APPENDIX: THE COULOMB GAP FROM THE SELF-CONSISTENT EQUATION

Conventions. Sites at random positions in d dimensions hold zero or one localised electron each. Electrons a distance r apart repel with energy A/r, where A = e²/κ in Gaussian units and κ is the static dielectric constant; in SI units e² becomes q²/(4πε₀), with q the elementary charge. The temperature is zero, energies E are measured from the Fermi level, and g(E) is the number of sites per unit energy and unit d-dimensional volume. Without interaction the density has the constant value g₀ near the Fermi level. The unit ball has volume v_d, so v₁ = 2, v₂ = π and v₃ = 4π/3.

PROBLEM 1. Stability of the ground state

Site i has bare energy φᵢ, which includes the potential of any fixed background charge, and occupation nᵢ. The total energy is

H = Σᵢ φᵢ nᵢ + Σ_{i<j} A nᵢ nⱼ / rᵢⱼ.

What does the ground state demand of an occupied site i and an empty site j?

Solution. The one-electron energy of a site is

Eᵢ = ∂H/∂nᵢ = φᵢ + Σ_{k≠i} A nₖ / rᵢₖ.

Removing the electron from i changes H by −Eᵢ. Placing it on j would cost Eⱼ if site i were still occupied. Since i is now empty, the term A/rᵢⱼ contained in Eⱼ has to be subtracted. The transfer therefore changes the energy by

δH = Eⱼ − Eᵢ − A/rᵢⱼ.

In the ground state no transfer lowers the energy, so δH ≥ 0. With Eᵢ < 0 < Eⱼ this reads

rᵢⱼ ≥ A / (|Eᵢ| + |Eⱼ|).

Two sites on opposite sides of the Fermi level must keep a minimum distance, which grows as their energies approach the Fermi level.

PROBLEM 2. The self-consistent equation

Turn this minimum distance into an equation for g(E). Use three premises:
(a) g is even in E;
(b) the number of sites in a forbidden region follows a Poisson distribution whose mean is computed with g itself;
(c) the exclusion of a forbidden pair is shared equally between its two members.

Solution. Around a site of energy E, partners with energy of opposite sign and magnitude E′ are forbidden inside a ball of radius A/(|E| + E′). The mean number of sites in the forbidden regions is

n(E) = v_d Aᵈ ∫₀^∞ g(E′) dE′ / (|E| + E′)ᵈ.

By (b), the probability of finding no such partner is exp(−n). By (c), each member of a pair carries half of the exponent. The bare density is thus reduced to

g(E) = g₀ exp[ −(v_d Aᵈ/2) ∫₀^∞ g(E′) dE′ / (|E| + E′)ᵈ ].

This is the Efros equation. For d = 1 the upper limit is replaced by Δ, the half-width of the bare band, because a constant density would make the integral diverge logarithmically at large E′. The exponent is never positive, so g ≤ g₀.

PROBLEM 3. Two and three dimensions

Suppose that g = C|E|ˢ below some energy E*, with C > 0. Find s and C for d = 2 and d = 3.

Solution. Take E > 0 and differentiate the logarithm of the equation with respect to ln E:

d ln g / d ln E = (d/2) v_d Aᵈ E ∫₀^∞ g(E′) dE′ / (E + E′)ᵈ⁺¹.

The left side equals s. On the right, energies above E* contribute at most a constant times E, because g ≤ g₀. This part vanishes as E → 0. In the remaining part put E′ = Et, which gives

(d/2) v_d Aᵈ C Eˢ⁻ᵈ⁺¹ ∫₀^{E*/E} tˢ dt / (1 + t)ᵈ⁺¹.

The bound g ≤ g₀ requires s ≥ 0, which leaves three cases.

• s < d − 1: the integral tends to a positive constant and its prefactor diverges as E → 0, while the left side is finite. This is a contradiction.

• s > d − 1: choose σ with d − 1 < σ < d and σ < s. Below E*, E′ˢ is at most a constant times E′^σ, so the right side is at most a constant times E^(σ−d+1) and tends to zero. The left side is s > 0, again a contradiction.

• s = d − 1: the power of E drops out. The integrand has the antiderivative [t/(1 + t)]ᵈ/d, so the integral tends to 1/d.

Hence s = d − 1, and the equation becomes d − 1 = v_d Aᵈ C/2, or

C = 2(d − 1) / (v_d Aᵈ).

With A = e²/κ the low-energy densities are

d = 3:  g(E) = (3/π) κ³ E² / e⁶,
d = 2:  g(E) = (2/π) κ² |E| / e⁴.

The bare density g₀ appears in neither.

PROBLEM 4. One dimension

For d = 1 the last formula gives C = 0, so no power law survives. Find the form of g for |E| → 0.

Solution. Since v₁/2 = 1, the equation is

g(E) = g₀ exp[ −A ∫₀^Δ g(E′) dE′ / (|E| + E′) ].

Introduce L = ln(Δ/|E|), u = ln(Δ/E′), the dimensionless density G = Ag, and b = Ag₀. Then

G(L) = b exp[ −∫₀^∞ G(u) du / (1 + e^(u−L)) ].

The weight 1/(1 + e^(u−L)) is a smoothed step at u = L. Replace it by a sharp step:

ln(G/b) = −∫₀^L G(u) du, hence dG/dL = −G², with G(0) = b.

The solution is G = b/(1 + bL), that is,

g(E) = g₀ / [1 + g₀ (e²/κ) ln(Δ/|E|)].

It remains to justify the sharp step. The smoothed and sharp weights differ by at most e^(−|u−L|), so the exponent changes only through values of G near u = L, apart from exponentially small weights. There G tends to zero as L → ∞, and elsewhere G ≤ b. The change of the exponent therefore vanishes. Inserted in the original equation, the result makes the ratio of the two sides tend to 1 as |E| → 0. In this limit g approaches κ/[e² ln(Δ/|E|)], and g₀ drops out here too.

PROBLEM 5. The role of g₀ in two dimensions

Differentiation in Problem 3 removed g₀. Test the linear law in the undifferentiated equation for d = 2. Use the trial density g = C|E| for |E| < E_c and g = g₀ beyond, with E_c = g₀/C, for a bare band of unlimited width.

Solution. For d = 2 the factor v₂A²/2 equals 1/C. With x = |E|/E_c and t = E′/E_c, the negative of the exponent is

∫₀¹ t dt/(x + t)² + ∫₁^∞ dt/(x + t)²
= [ln((1 + x)/x) − 1/(1 + x)] + 1/(1 + x)
= ln((1 + x)/x).

The right side of the Efros equation therefore returns

g₀ x/(1 + x) = g₀ |E| / (|E| + E_c).

For |E| ≪ E_c this is C|E|, and for |E| ≫ E_c it is g₀. The trial density thus satisfies the equation in both limits, with the correct prefactor. At |E| = E_c the returned value is half the trial value, so the trial is not a solution in between. The bare density sets the energy scale of the crossover,

E_c = g₀/C = (π/2) g₀ e⁴/κ²,

and leaves the slope at the Fermi level unchanged.

Inserting the trial density into the right side of the Efros equation, for d = 2 and a bare band of unlimited width, returns the smooth curve plotted here beside the trial density itself, both in units of g₀ and on logarithmic axes. The two curves merge far below and far above E_c. They are furthest apart at the kink of the trial density, |E| = E_c, where the returned value is half the trial value.

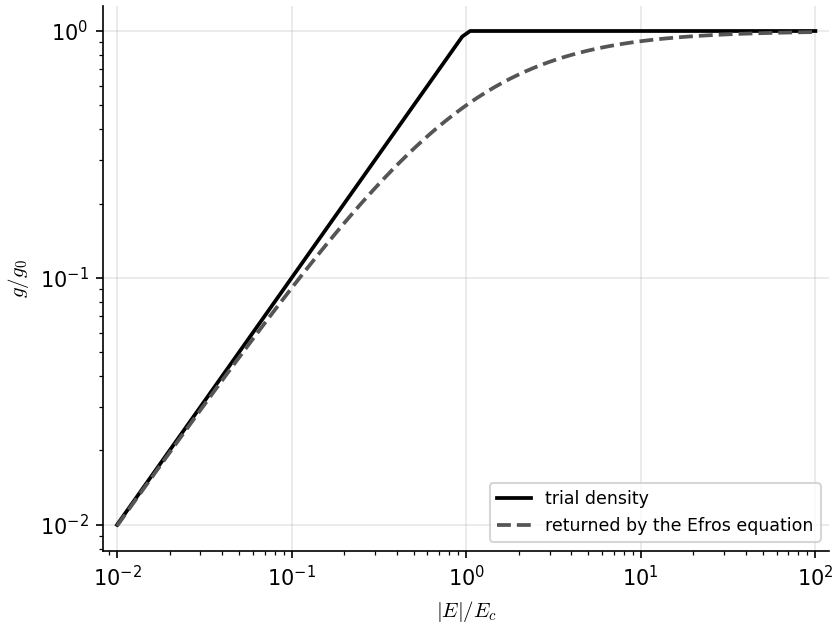

PROBLEM 6. A delta-doped GaAs sheet

A plane inside GaAs contains N = 10¹¹ cm⁻² donors. Model them as point sites in a plane, half of them occupied by localised electrons, with no nearby conductor to screen the interaction. The bare levels are spread uniformly over an assumed width W = 20 meV centred on the Fermi level. For κ take the compiled value 12.87 (Rakita 2019, listed for 300 K) and use it as the parameter of this zero-temperature model. Find the slope of the Coulomb gap, its crossover energy, and the spacing of the sites near the Fermi level.

Solution. The interaction constant is

A = e²/κ = 112 meV nm.

The sheet is two-dimensional while its field lines spread through the crystal, so the 1/r interaction and the result for d = 2 apply:

g(E) = C|E|, with C = 2/(πA²) = 5.09 × 10⁹ meV⁻² cm⁻².

This slope depends on κ alone. Neither the donor density nor the assumed width enters it.

The bare density and the crossover energy do depend on the assumed width:

g₀ = N/W = 5.00 × 10⁹ meV⁻¹ cm⁻²,
E_c = g₀/C = πA²N/(2W) = 0.983 meV.

The crossover lies inside the bare band, since E_c < W/2. Problem 5 assumed an unlimited band. Cutting it at W/2 removes E_c/(|E| + W/2) from the negative of the exponent, which is at most 2E_c/W = 0.0983. The slope C does not change, because Problem 3 fixes it from low energies alone.

The number of sites per area with energy between −ε and ε is

n(ε) = 2 ∫₀^ε C E dE = Cε²,

which corresponds to a typical spacing

R(ε) = n^(−1/2) = √(π/2) A/ε.

For three energies below E_c the linear law gives:

ε = 0.02 meV:  g(ε) = 1.02 × 10⁸ meV⁻¹ cm⁻²,  R = 7010 nm
ε = 0.05 meV:  g(ε) = 2.54 × 10⁸ meV⁻¹ cm⁻²,  R = 2800 nm
ε = 0.1 meV:  g(ε) = 5.09 × 10⁸ meV⁻¹ cm⁻²,  R = 1400 nm

For comparison, N^(−1/2) = 31.6 nm for all donors together. The sites close to the Fermi level are far more dilute than the donors.

The interaction energy at the spacing R(ε) is

A/R(ε) = √(2/π) ε = 0.798 ε.

It is a fixed fraction of the energy ε itself, whatever the values of κ, N and W. In the linear gap, the sites within ε of the Fermi level are spaced so that their mutual Coulomb energy follows ε down to zero.